\section*{False threshold shift in maximum-transconductance extrapolation}

\subsection*{Statement}

Consider an n-channel silicon carbide transistor with a resistive drift region on its drain side. Voltages are taken relative to the source. Let $V_G$ be the gate voltage, $V_T$ the true threshold and $V=V_G-V_T>0$ the true overdrive. At a fixed drain voltage $V_D>0$ the linear-regime current is taken as
\begin{equation}
I(V)=\frac{\beta V_D V}{1+\theta V},\qquad \beta>0,\quad \theta\ge 0 .
\label{eq:law}
\end{equation}
The tangent to this curve at overdrive $V$, extended to $I=0$, meets the gate-voltage axis at the apparent threshold
\begin{equation}
V_{\mathrm{app}}=V_T-\theta V^2 .
\label{eq:app}
\end{equation}
If stress changes $\theta$ by $\Delta\theta$ while $V_T$ and the tangent point stay fixed, the extrapolation reports
\begin{equation}
\Delta V_{\mathrm{app}}=-V^2\,\Delta\theta .
\label{eq:shift}
\end{equation}
Since equation \eqref{eq:app} is linear in $\theta$, equation \eqref{eq:shift} holds for finite $\Delta\theta$. An increase of $\theta$ thus mimics a negative threshold shift.

\subsection*{The tangent point and the drift region}

The tangent point is fixed by the gate sweep. Differentiating equation \eqref{eq:law} twice gives
\begin{equation}
\frac{d^2I}{dV^2}=-\frac{2\theta\beta V_D}{(1+\theta V)^3},
\label{eq:second}
\end{equation}
which is negative for $\theta>0$. The transconductance $g_m=dI/dV$ therefore falls with $V$, and its maximum over a sweep that starts above threshold lies at the lowest gate voltage of the sweep. With the sweep and $V_T$ unchanged, the tangent is drawn at the same $V$ before and after stress.

The drift region enters through $\theta$. Let it have a resistance $R$ that depends on neither gate voltage nor current, and let the channel have its own coefficient $\theta_0$. The voltage across the channel is $V_D-IR$. With the channel current taken as linear in this voltage,
\begin{equation}
I=\frac{\beta V\,(V_D-IR)}{1+\theta_0V}.
\label{eq:circuit}
\end{equation}
Collecting the terms in $I$ gives $I\,(1+\theta_0V+\beta RV)=\beta V_DV$. This is equation \eqref{eq:law} with
\begin{equation}
\theta=\theta_0+\beta R .
\label{eq:theta}
\end{equation}
A change $\Delta R$ at fixed $\beta$ and $\theta_0$ therefore produces the false shift $-\beta V^2\Delta R$. A change $\Delta\beta$ at fixed $R$ and $\theta_0$ produces $-RV^2\Delta\beta$, so a loss of channel gain appears as a positive shift.

\subsection*{First derivation: slope and intercept}

Write $K=\beta V_D$. The quotient rule applied to equation \eqref{eq:law} gives
\begin{equation}
g_m=\frac{K(1+\theta V)-K\theta V}{(1+\theta V)^2}
=\frac{K}{(1+\theta V)^2}.
\label{eq:gm}
\end{equation}
Let $u$ be the running overdrive along the tangent drawn at $V$. The tangent is
\begin{equation}
I_{\mathrm{tan}}(u)=I(V)+g_m(V)\,(u-V).
\end{equation}
It vanishes at
\begin{equation}
u_0=V-\frac{I(V)}{g_m(V)} .
\end{equation}
The ratio of current to transconductance is
\begin{equation}
\frac{I}{g_m}=\frac{KV}{1+\theta V}\,\frac{(1+\theta V)^2}{K}=V+\theta V^2 ,
\end{equation}
so $u_0=-\theta V^2$. The gate voltage at overdrive $u_0$ is $V_T+u_0$, which is equation \eqref{eq:app}. Subtracting its values before and after stress, at equal $V_T$ and $V$, gives equation \eqref{eq:shift}.

\subsection*{Second derivation: a double root}

This route finds the tangent without differentiating the current. For $\theta=0$ the curve is a straight line through $u=0$, and the intercept is $u_0=0$. For $\theta>0$, let a line of slope $s\neq0$ cross the axis at $u_0$. It meets the curve where
\begin{equation}
s(u-u_0)=\frac{Ku}{1+\theta u}.
\end{equation}
Multiplication by $1+\theta u$ gives the quadratic equation
\begin{equation}
s\theta u^2+(s-s\theta u_0-K)\,u-su_0=0 .
\label{eq:quad}
\end{equation}
The product of its roots is $-u_0/\theta$. Require both roots to coincide at $V$. Then $-u_0/\theta=V^2$, and
\begin{equation}
u_0=-\theta V^2 .
\label{eq:double}
\end{equation}
The sum of the roots must equal twice $V$, which fixes the slope:
\begin{equation}
K=s\,(1-\theta u_0+2\theta V)=s\,(1+\theta V)^2 .
\end{equation}
With these values of $u_0$ and $s$, the line differs from the curve by
\begin{equation}
s(u+\theta V^2)-\frac{Ku}{1+\theta u}
=\frac{s\theta\,(u-V)^2}{1+\theta u}.
\label{eq:contact}
\end{equation}
Divided by $u-V$, this difference tends to zero as $u\to V$, so the line is the tangent at $V$. Adding $V_T$ to equation \eqref{eq:double} gives equation \eqref{eq:app}, and its change at fixed $V_T$ and $V$ gives equation \eqref{eq:shift}.

The same quadratic covers a line drawn through two readings at distinct positive overdrives $p$ and $q$. Its roots are then $p$ and $q$, and their product gives
\begin{equation}
u_0=-\theta pq .
\label{eq:chord}
\end{equation}

\subsection*{What each route assumes}

Both routes take $V>0$ and the current law \eqref{eq:law}. Equation \eqref{eq:shift} further requires that $V_T$ and the tangent point be the same before and after stress. The link to the drift region requires equation \eqref{eq:circuit} with constant $R$.

\begin{itemize}
\item The slope route uses the current and its first derivative at the tangent point. The curve may depart from equation \eqref{eq:law} elsewhere, provided these two values agree with it.
\item The double-root route uses the rational form of equation \eqref{eq:law} in an interval around the tangent point. For the two-reading line \eqref{eq:chord} it needs the law at the two readings, and it requires no small voltage step.
\end{itemize}

\subsection*{Worked example}

A model transistor has an assumed true threshold of 3 V, an assumed gain factor $\beta=$ 0.5 A/V$^2$ and an assumed channel coefficient $\theta_0=$ 0.02 V$^{-1}$. Its drift resistance is assumed to rise under stress from 0.1 $\Omega$ to 0.11 $\Omega$, with the other parameters unchanged. The drain voltage is 0.1 V and the gate sweep starts at 8 V, so the tangent is drawn at $V=$ 5.0 V. Equations \eqref{eq:theta}, \eqref{eq:law}, \eqref{eq:gm} and \eqref{eq:app} give the following values.

\begin{center}
\begin{tabular}{lcc}
Quantity & Before stress & After stress\\
\hline
$\theta$ (V$^{-1}$) & 0.070 & 0.075\\
$I$ (mA) & 185.2 & 181.8\\
$g_m$ (mA/V) & 27.43 & 26.45\\
$V_{\mathrm{app}}$ (V) & 1.250 & 1.125\\
\end{tabular}
\end{center}

The apparent threshold falls by 125 mV, although the true threshold of the model has not moved.

The apparent threshold falls further below the true one as the tangent point moves to higher gate voltage, and the gap between the curves before and after stress widens. The curves show equation \eqref{eq:app} against the gate voltage at which the tangent is drawn, for drift resistances of 0.1 $\Omega$ before and 0.11 $\Omega$ after stress, with $V_T=$ 3 V, $\beta=$ 0.5 A/V$^2$ and $\theta_0=$ 0.02 V$^{-1}$ held fixed.

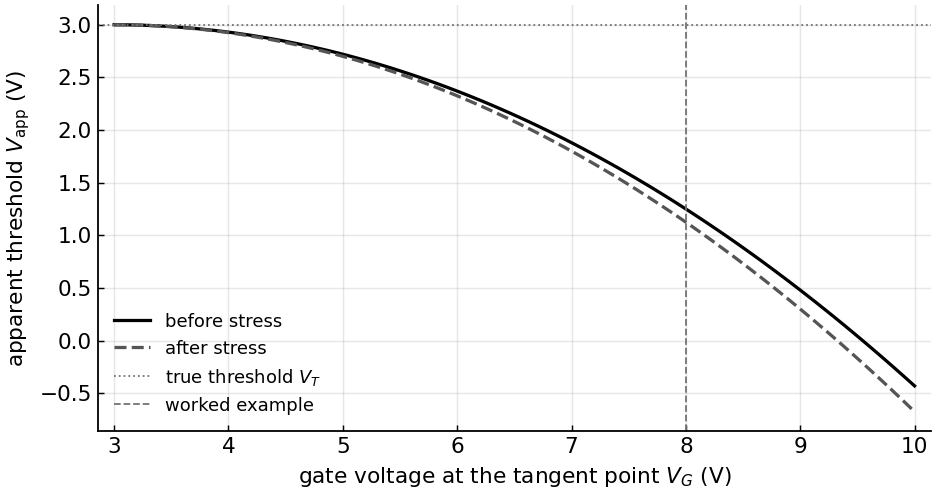

\subsection*{Separating true and false shifts}

Suppose instead that $V_T$ rises by $\delta<V$ at constant $\theta$, while the tangent stays at the same gate voltage. The overdrive becomes $V-\delta$, and equation \eqref{eq:app} gives
\begin{equation}
\Delta V_{\mathrm{app}}=\delta-\theta\left[(V-\delta)^2-V^2\right]
=(1+2\theta V)\,\delta-\theta\delta^2 .
\label{eq:true}
\end{equation}
Thus even a true shift is not reported at its own value when $\theta>0$ and $\delta\ne0$: the difference from $\delta$ is $\theta\delta\,[V+(V-\delta)]$, which is nonzero for $\delta<V$.

A combination of current and transconductance removes $\theta$. Equations \eqref{eq:law} and \eqref{eq:gm} give
\begin{equation}
\frac{I}{\sqrt{g_m}}=\sqrt{\beta V_D}\,(V_G-V_T).
\label{eq:y}
\end{equation}
Plotted against $V_G$, this quantity is a straight line that extrapolates to zero at $V_T$. Under equation \eqref{eq:law}, with $\beta$ and $\theta$ constant during each sweep, a change of $\theta$ between sweeps leaves this intercept in place, a change of $\beta$ alters the slope, and a true threshold shift moves the intercept by its own value.